\section{Cube-root scaling of the maximum deflagration pressure rate}

\subsection{Model and equation of motion}

A rigid, adiabatic sphere of radius $R$ and volume $V=4\pi R^3/3$ holds a premixed gas at rest, with pressure $P_0$ and density $\rho_0$. The gas is ignited at the centre at time $t=0$. All pressures are absolute. The model has four premises.
\begin{enumerate}
\item The flame is a concentric spherical surface of zero thickness and radius $r_f$. Gravity is left out.
\item The flame advances at a constant burning speed $S_u$, measured relative to the unburned gas just ahead of it.
\item The pressure $P(t)$ is uniform, and kinetic energy is left out of the energy balance.
\item Burned and unburned gas are ideal, with the same constant ratio of heat capacities $\gamma$, where $1<\gamma<2$. The unburned gas is compressed isentropically and releases a fixed energy $q$ per unit mass when the flame reaches it.
\end{enumerate}

Let $x$ be the burned fraction of the total mass $m_0=\rho_0V$. The thermal energy per unit volume is $P/(\gamma-1)$ in either gas, whatever its temperature, so the conserved energy is $PV/(\gamma-1)+m_0q(1-x)$. It follows that
\begin{equation}
P-P_0=(\gamma-1)\rho_0q\,x=(P_{\max}-P_0)\,x ,
\label{eq:linear}
\end{equation}
where $P_{\max}$ is the pressure at $x=1$. The burned mass fraction is thus proportional to the pressure rise. We use the dimensionless variables
\begin{equation}
p=\frac{P}{P_0}=1+\varepsilon x,\qquad y=\frac{r_f}{R},\qquad \tau=\frac{S_ut}{R}
\end{equation}
and the constants
\begin{equation}
\Pi=\frac{P_{\max}}{P_0},\qquad \varepsilon=\Pi-1,\qquad k=\frac1\gamma,\qquad E=1+k\varepsilon .
\end{equation}
Conservation of enthalpy across a flame at pressure $P_0$ gives a ratio of unburned to burned density of $1+(\gamma-1)\rho_0q/(\gamma P_0)$, which equals $E$. Hence $E$ is the initial expansion ratio.

The unburned gas has density $\rho_u=\rho_0p^k$ and mass $m_0(1-x)$. It fills the shell between flame and wall, of volume $V(1-y^3)$, so that
\begin{equation}
y^3=1-(1-x)\,p^{-k}.
\label{eq:volume}
\end{equation}
The flame consumes mass at the rate $m_0\,dx/dt=4\pi r_f^2\rho_uS_u$. With Eq.~\eqref{eq:linear} this becomes
\begin{equation}
\frac{dx}{d\tau}=3p^ky^2,\qquad
\frac{dP}{dt}=\frac{3S_u}{R}\,(P_{\max}-P_0)\,p^ky^2 .
\label{eq:rate}
\end{equation}
Differentiation of Eq.~\eqref{eq:volume} gives $d(y^3)/dx=p^{-k}[1+k\varepsilon(1-x)/p]$, and therefore
\begin{equation}
\frac{dy}{d\tau}=1+\frac{\Pi-p}{\gamma p}.
\label{eq:front}
\end{equation}
The first term is the burning speed, and the second is the velocity of the gas just ahead of the flame, both in units of $S_u$. The front slows from $ES_u$ at ignition to $S_u$ at the wall. The time needed to burn the fraction $x$ is
\begin{equation}
\tau(x)=\int_0^x\frac{dx'}{3\,p(x')^k\,y(x')^2},
\label{eq:time}
\end{equation}
and Eq.~\eqref{eq:front} confines the total burning time $\tau_b=\tau(1)$ to $1/E<\tau_b<1$.

\subsection{Dimensional analysis and the peak rate}

The peak rate $(dP/dt)_{\max}$ can depend on $V$, $S_u$, $P_0$, $P_{\max}$, $\rho_0$ and $\gamma$. Together with the rate itself these are seven quantities built from mass, length and time, so Buckingham's theorem leaves four dimensionless groups. Their relation can be written as
\begin{equation}
K\equiv V^{1/3}\left(\frac{dP}{dt}\right)_{\max}=S_uP_0\,f(\Pi,\gamma,M),
\label{eq:groups}
\end{equation}
where $M=S_u/c_0$ and $c_0=(\gamma P_0/\rho_0)^{1/2}$ is the initial sound speed. No length can be formed from the gas parameters, so the volume cannot appear in $f$. This is the cube-root law: for a given mixture and initial state, the peak rate varies as $V^{-1/3}$. A departure from it requires a second length in the problem.

Under the premise of uniform pressure $\rho_0$ has cancelled from Eq.~\eqref{eq:rate}, and $f$ is independent of $M$. Both $p$ and $y$ increase with $x$, so the rate is largest as the flame reaches the wall, where $p=\Pi$ and $y=1$. Since $3/R=(36\pi/V)^{1/3}$, the value of $K$ for constant burning speed is
\begin{equation}
K_0=(36\pi)^{1/3}\,S_u\,(P_{\max}-P_0)\left(\frac{P_{\max}}{P_0}\right)^{1/\gamma}.
\label{eq:K}
\end{equation}
The factor $(36\pi)^{1/3}=4.84$ is the area of the sphere divided by $V^{2/3}$. The last factor is the compression of the last gas to burn. The equality of the two heat-capacity ratios entered through Eq.~\eqref{eq:linear} and nowhere else. Equation~\eqref{eq:K} therefore also holds if that proportionality is adopted as a premise, with $\gamma$ the ratio for the unburned gas.

Equation~\eqref{eq:time} contains neither $R$ nor $S_u$. Pressure histories for different volumes and burning speeds thus fall on one curve when plotted against $\tau$, and the interval between any two given pressures scales as $V^{1/3}/S_u$.

\subsection{Early and late times}

For $x\ll1$ and $\varepsilon x\ll1$, Eqs.~\eqref{eq:volume} and \eqref{eq:front} expand to
\begin{equation}
y^3=Ex-Dx^2+\dots,\qquad \frac{dy}{d\tau}=E-k\varepsilon\Pi x+\dots,
\end{equation}
with $D=k\varepsilon[1+(1+k)\varepsilon/2]$. Inserting $x\simeq y^3/E$ in the second relation and integrating gives $y=E\tau[1-k\varepsilon\Pi E\tau^3/4+\dots]$. The first relation inverts to $x=y^3/E+Dy^6/E^3+\dots$, and the two together yield
\begin{equation}
\frac{P-P_0}{P_0}=\varepsilon E^2\tau^3\left[1+C\tau^3+\dots\right],\qquad
C=\frac{k\varepsilon E}{4}\left[1+(2k-1)\varepsilon\right].
\label{eq:early}
\end{equation}
The pressure first rises as the cube of time. Because $k>1/2$, the coefficient $C$ is positive, and the leading correction speeds the rise although the front is slowing. Solved for the time, the expansion reads
\begin{equation}
\tau=\left(\frac{x}{E^2}\right)^{1/3}\left[1-\frac{Cx}{3E^2}+\dots\right].
\label{eq:inverse}
\end{equation}

Near the end, put $\eta=\tau_b-\tau$. Equations~\eqref{eq:front} and \eqref{eq:rate} give $y=1-\eta$ and $p=\Pi-3\varepsilon\Pi^k\eta$ to first order, whence
\begin{equation}
\frac{dP/dt}{(dP/dt)_{\max}}=1-\frac{\eta}{\tau_*}+\dots,\qquad
\tau_*=\frac{1}{2+3k\varepsilon\Pi^{k-1}} .
\label{eq:late}
\end{equation}
The rate reaches its peak with a finite slope, and $\tau_*$ sets the width of the peak. In the denominator of $\tau_*$ the first term comes from the growth of the flame area and the second from the compression of the unburned gas.

The crossover between early and late motion lies where the two terms of Eq.~\eqref{eq:front} are equal, at
\begin{equation}
p_\times=\frac{\Pi}{1+\gamma}.
\label{eq:cross}
\end{equation}
Below this pressure the front is carried mainly by the expanding gas, and above it the front advances mainly by burning. The first stage exists if $p_\times>1$, that is, if $\varepsilon>\gamma$. For smaller $\varepsilon$ the burning term is the larger from ignition onward.

\subsection{Weak and strong heat release}

Write $K_0=(36\pi)^{1/3}S_uP_0\,\kappa$ with $\kappa=\varepsilon(1+\varepsilon)^k$. The binomial series gives
\begin{equation}
\kappa=
\begin{cases}
\varepsilon\,[1+k\varepsilon+\dots], & \varepsilon\ll1,\\
\varepsilon^{1+k}\,[1+k/\varepsilon+\dots], & \varepsilon\gg1 .
\end{cases}
\label{eq:kappa}
\end{equation}
For weak heat release the peak rate is linear in $q$. For strong heat release it grows as $q^{1+1/\gamma}$, because the last gas to burn is also denser. The two leading terms cross at $\varepsilon=1$, that is, at $P_{\max}=2P_0$. There the logarithmic slope $d\ln\kappa/d\ln\varepsilon=1+k\varepsilon/(1+\varepsilon)$ lies halfway between its limits, and $\kappa$ exceeds either leading term by the factor $2^k$.

The dependence on $\gamma$ can be expressed through $\Theta=\Pi^{1-k}$, the ratio of final to initial temperature of the unburned gas, since $\kappa=\varepsilon\Pi/\Theta$. For $\gamma\to1$ at fixed $\Pi$ the compression becomes isothermal, and $\kappa=\varepsilon\Pi[1-\ln\Theta+\dots]$. For $\ln\Theta\gg1$ compressive heating lowers the final density, and with it the peak rate, by the large factor $\Theta$. The crossover $\ln\Theta=1$ lies at $\Pi=\exp[\gamma/(\gamma-1)]$.

The burning time has corresponding limits. For $\varepsilon\ll1$ we may set $x=y^3$ in the second term of Eq.~\eqref{eq:front}, which gives $dy/d\tau=1+k\varepsilon(1-y^3)$ to first order. Integration of the reciprocal from $y=0$ to $1$ yields
\begin{equation}
\tau_b=1-\frac{3\varepsilon}{4\gamma}+\dots,\qquad \varepsilon\ll1 .
\label{eq:tweak}
\end{equation}
For $\varepsilon\gg1$ we take $p$ as the variable in Eq.~\eqref{eq:time} and split the integral:
\begin{equation}
3\varepsilon\tau_b=\frac{\gamma(\Theta-1)}{\gamma-1}+\int_1^\Pi p^{-k}\left(y^{-2}-1\right)dp .
\end{equation}
At fixed $p$, the quantity $y^3$ tends to $1-p^{-k}$ from above as $\Pi\to\infty$. The limiting integrand therefore bounds the actual one. It has an integrable singularity at $p=1$ and falls as $p^{-2k}$ at large $p$, so it is integrable for $\gamma<2$. By dominated convergence, and with the substitution $w=p^{-k}$, the remaining integral tends to
\begin{equation}
\gamma\int_0^1w^{-\gamma}\left[(1-w)^{-2/3}-1\right]dw=\gamma\left[B+\frac{1}{\gamma-1}\right],
\end{equation}
where $B=\Gamma(1-\gamma)\Gamma(1/3)/\Gamma(4/3-\gamma)$ is the analytically continued beta function. Hence
\begin{equation}
\tau_b=\frac{\gamma}{3\varepsilon}\left[\frac{\Theta}{\gamma-1}+B+o(1)\right],\qquad \varepsilon\to\infty .
\label{eq:tstrong}
\end{equation}
The leading term falls as $\Pi^{-1/\gamma}$, and the correction is of relative order $1/\Theta$.

Let $t_b=R\tau_b/S_u$. The ratio of the peak rate to the mean rate $(P_{\max}-P_0)/t_b$ is $3\Pi^k\tau_b$. By Eq.~\eqref{eq:tweak} it starts as $3[1+\varepsilon/(4\gamma)]$ for weak heat release, and by Eq.~\eqref{eq:tstrong} it tends to $\gamma/(\gamma-1)$ for strong heat release.

\subsection{Slow and fast flames}

The range of the uniform-pressure premise follows from the pressure difference needed to drive the flow that the model implies. In the unburned gas, continuity requires $\nabla\cdot\mathbf u=-(\gamma P)^{-1}dP/dt$. The radial solution that vanishes at the wall is
\begin{equation}
u=\frac{1}{3\gamma P}\frac{dP}{dt}\left(\frac{R^3}{r^2}-r\right).
\end{equation}
At early times and for $r\ll R$ this reduces to $u=(E-1)S_u(r_f/r)^2$, with $r_f=ES_ut$. Integrating Euler's equation outward from the flame gives, to leading order in $y$, the excess of the pressure just ahead of the flame over that at the wall:
\begin{equation}
\delta P=\rho_0\int_{r_f}^\infty\left(\frac{\partial u}{\partial t}+u\frac{\partial u}{\partial r}\right)dr
=\frac{\rho_0S_u^2}{2}(E-1)(1+3E).
\end{equation}
In terms of the Mach number this is
\begin{equation}
\frac{\delta P}{P_0}=\left(\frac{M}{M_\times}\right)^2,\qquad
M_\times=\left[\frac{2}{\gamma(E-1)(1+3E)}\right]^{1/2}.
\label{eq:mach}
\end{equation}
The leading nonuniformity is of second order in $M$, and the third premise requires $M\ll M_\times$. For $M$ of order $M_\times$ the implied pressure difference is comparable with $P_0$, so that regime lies outside the premises of Eq.~\eqref{eq:K}.

For a slow flame, $\delta P$ can also be compared with the mean rise, which at early times is $\gamma P_0(E-1)y^3/E$. The two are equal at
\begin{equation}
y_a=\left[\tfrac12M^2E(1+3E)\right]^{1/3}.
\label{eq:ya}
\end{equation}
Equation~\eqref{eq:early} thus describes the pressure rise throughout the unburned gas once $y\gg y_a$.

\subsection{A burning speed that depends on the state}

We now replace the second premise by a burning speed $S=S_up^n$. This form includes any product of powers of pressure and unburned-gas temperature, because that temperature varies as $p^{1-k}$. Equations~\eqref{eq:linear} and \eqref{eq:volume} do not involve the burning speed and are unchanged, while the rate in Eq.~\eqref{eq:rate} is multiplied by $p^n$. No length has been added, so the cube-root law holds for every $n$.

The position of the peak follows from
\begin{equation}
\frac{d\ln(dP/dt)}{d\ln p}=n+k+\frac{2N(p)}{3\varepsilon y^3},\qquad
N(p)=(1-k)p^{1-k}+k\Pi p^{-k}.
\end{equation}
The derivative $N'=p^{-k}[(1-k)^2-k^2\Pi/p]$ is negative for $k>1/2$ and $p\le\Pi$. Since $N$ is positive and $y$ increases, the logarithmic slope decreases monotonically from $+\infty$ at ignition. The peak stays at the wall if the slope is still non-negative at $p=\Pi$, that is, for
\begin{equation}
n\ge n_c=-\frac1\gamma-\frac{2\Theta}{3\varepsilon}.
\label{eq:nc}
\end{equation}
In this range $K=K_0\Pi^n$, which for $|n|\ln\Pi\ll1$ becomes $K_0[1+n\ln\Pi+\dots]$. For $n<n_c$ the peak occurs before the flame reaches the wall. Near ignition the last term of the slope behaves as $2/[3(p-1)]$, so for $n\to-\infty$ the peak moves to $p-1\simeq2/(3|n|)$.

\subsection{Small and large vessels}

To introduce further lengths, we replace the second premise instead by the model law
\begin{equation}
S=S_u\,\Phi(r_f),\qquad
\Phi(r)=\left(1-\frac{2\ell}{r}\right)\left(1+\frac{r}{r_c}\right)^{\beta}.
\label{eq:law}
\end{equation}
The length $\ell$, of either sign, measures the response of the flame to its curvature $2/r_f$. The second factor represents growth of the flame area by wrinkling, with an onset radius $r_c\gg|\ell|$ and an exponent $0<\beta<1$. Here $S$ is the mass burned per unit time and unit area of the smooth sphere, divided by $\rho_u$. The flame starts from a kernel whose radius exceeds $2|\ell|$ and is small compared with $R$.

The rate in Eq.~\eqref{eq:rate} is now proportional to $p^k\,y(y-2\ell/R)(1+yR/r_c)^\beta$. Each factor increases as the flame grows, so the peak remains at the wall and $K=K_0\Phi(R)$. Its limits are
\begin{equation}
\frac{K}{K_0}=
\begin{cases}
1-2\ell/R+\beta R/r_c+\dots, & |\ell|\ll R\ll r_c,\\
(R/r_c)^\beta\,[1+(\beta r_c-2\ell)/R+\dots], & R\gg r_c .
\end{cases}
\end{equation}
The local exponent that replaces $1/3$ is
\begin{equation}
a=-\frac{d\ln(dP/dt)_{\max}}{d\ln V}
=\frac13\left[1-\frac{2\ell}{R-2\ell}-\frac{\beta R}{R+r_c}\right].
\label{eq:exponent}
\end{equation}

There are two crossovers in size. The first-order corrections from curvature and wrinkling have equal magnitude at
\begin{equation}
R_\ell=\left(\frac{2|\ell|r_c}{\beta}\right)^{1/2}.
\end{equation}
For $\ell>0$ they cancel at this radius. For $\ell<0$ they add, and their sum takes its least value there, $2(2\beta|\ell|/r_c)^{1/2}$. The second crossover is $R=r_c$, where the wrinkling term in Eq.~\eqref{eq:exponent} reaches half its limiting size. Far beyond it the peak rate falls as $V^{-(1-\beta)/3}$. Equation~\eqref{eq:K} is recovered in the window $2|\ell|\ll R\ll r_c$.

\subsection{Lean hydrogen--air in a compact exhaust plenum}

Consider a closed plenum, treated as a sphere of volume $V=0.05\ \mathrm{m^3}$, at $P_0=100\ \mathrm{kPa}$. The lean hydrogen--air charge is represented by a model gas with the assumed values $P_{\max}=500\ \mathrm{kPa}$, $S_u=0.5\ \mathrm{m/s}$, $\gamma=1.4$ and $\rho_0=1\ \mathrm{kg/m^3}$. All results below belong to this model. The radius is $R=22.9\ \mathrm{cm}$, and the dimensionless constants are $\varepsilon=4$, $E=3.86$ and $\Theta=1.58$. Equation~\eqref{eq:K} gives
\begin{equation}
K_0=3.05\ \mathrm{MPa\,m/s},\qquad
\left(\frac{dP}{dt}\right)_{\max}=8.29\ \mathrm{MPa/s}.
\end{equation}
Quadrature of Eq.~\eqref{eq:time} gives $\tau_b=0.374$, or $t_b=171\ \mathrm{ms}$. The peak rate is $3.54$ times the mean rate, and its width is $R\tau_*/S_u=61.7\ \mathrm{ms}$. The crossover of Eq.~\eqref{eq:cross} falls at $208\ \mathrm{kPa}$, when the flame has reached $y=0.828$. The second half of the pressure rise occurs while the flame crosses the outer $8.3$ percent of the radius.

The plenum lies above the crossover $\varepsilon=1$. The two terms of the large-$\varepsilon$ form in Eq.~\eqref{eq:kappa} give $\kappa=12.69$, within one percent of the full value $12.63$. It lies below the crossover $\ln\Theta=1$, which would require $\Pi=33.1$, and the two terms of Eq.~\eqref{eq:tstrong} overestimate the burning time, giving $\tau_b=0.536$.

The Mach number is $M=0.00134$, against $M_\times=0.199$. The early pressure nonuniformity is $\delta P=4.49\ \mathrm{Pa}$, and by Eq.~\eqref{eq:ya} the mean rise overtakes it at $y_a=0.035$. The condition $M\ll M_\times$ is met.

Suppose that a pressure switch trips at $105\ \mathrm{kPa}$ and that a protective device must act before the pressure reaches $150\ \mathrm{kPa}$. Equation~\eqref{eq:time} places these events at $43.0\ \mathrm{ms}$ and $91.3\ \mathrm{ms}$, and Eq.~\eqref{eq:inverse} reproduces both times within one percent. The available interval is $48.2\ \mathrm{ms}$. Dividing the pressure difference by the peak rate gives $5.43\ \mathrm{ms}$, a lower bound because the rate increases throughout the burn.

For a state-dependent burning speed, Eq.~\eqref{eq:nc} gives $n_c=-0.978$. An assumed exponent $n=0.3$ leaves the peak at the wall and multiplies $K$ by $1.62$ at every volume.

For the size-dependent law of Eq.~\eqref{eq:law} we assume $\ell=-1\ \mathrm{mm}$, $r_c=0.5\ \mathrm{m}$ and $\beta=0.3$. Then $R_\ell=5.77\ \mathrm{cm}$, and the plenum lies between the two crossovers. The table compares it with a smaller and a larger sphere. The peak rates and burning times are those for constant $S_u$; the last two columns give the factor on the peak rate and the local exponent under Eq.~\eqref{eq:law}.
\begin{center}
\begin{tabular}{cccccc}
\hline
$V$ ($\mathrm{m^3}$) & $R$ (cm) & $(dP/dt)_{\max}$ (MPa/s) & $t_b$ (ms) & $\Phi(R)$ & $a$\\
\hline
$0.001$ & $6.20$ & $30.5$ & $46.3$ & $1.07$ & $0.333$\\
$0.05$ & $22.9$ & $8.29$ & $171$ & $1.13$ & $0.305$\\
$1$ & $62.0$ & $3.05$ & $463$ & $1.28$ & $0.279$\\
\hline
\end{tabular}
\end{center}
All three spheres reach the same final pressure, and the smallest reaches it soonest and with the highest peak rate. Under the size-dependent law, cube-root scaling from the smallest sphere underestimates the peak rate by a factor of $1.06$ in the plenum and by a factor of $1.20$ in the largest sphere.

Over what range of sizes does the cube-root law remain a good approximation? The plot shows $K/K_0=\Phi(R)$ at $r_c=0.5\ \mathrm{m}$ and $\beta=0.3$, for the assumed $\ell=-1\ \mathrm{mm}$, for $\ell=0$ and for a positive $\ell$ of the same magnitude; cube-root scaling holds where a curve is flat. For negative $\ell$ this happens around the shallow minimum near $R_\ell$, whereas for positive $\ell$ the curve rises through $K=K_0$ there, and toward $r_c$ and beyond all three curves merge and climb as wrinkling takes over.

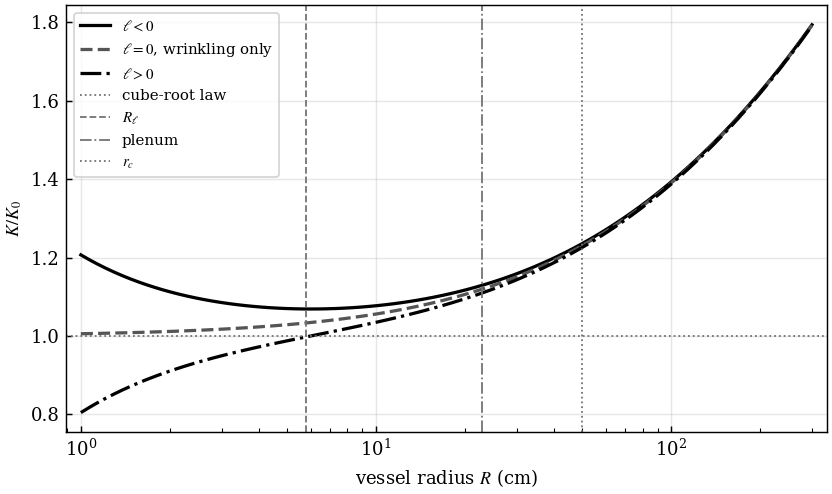

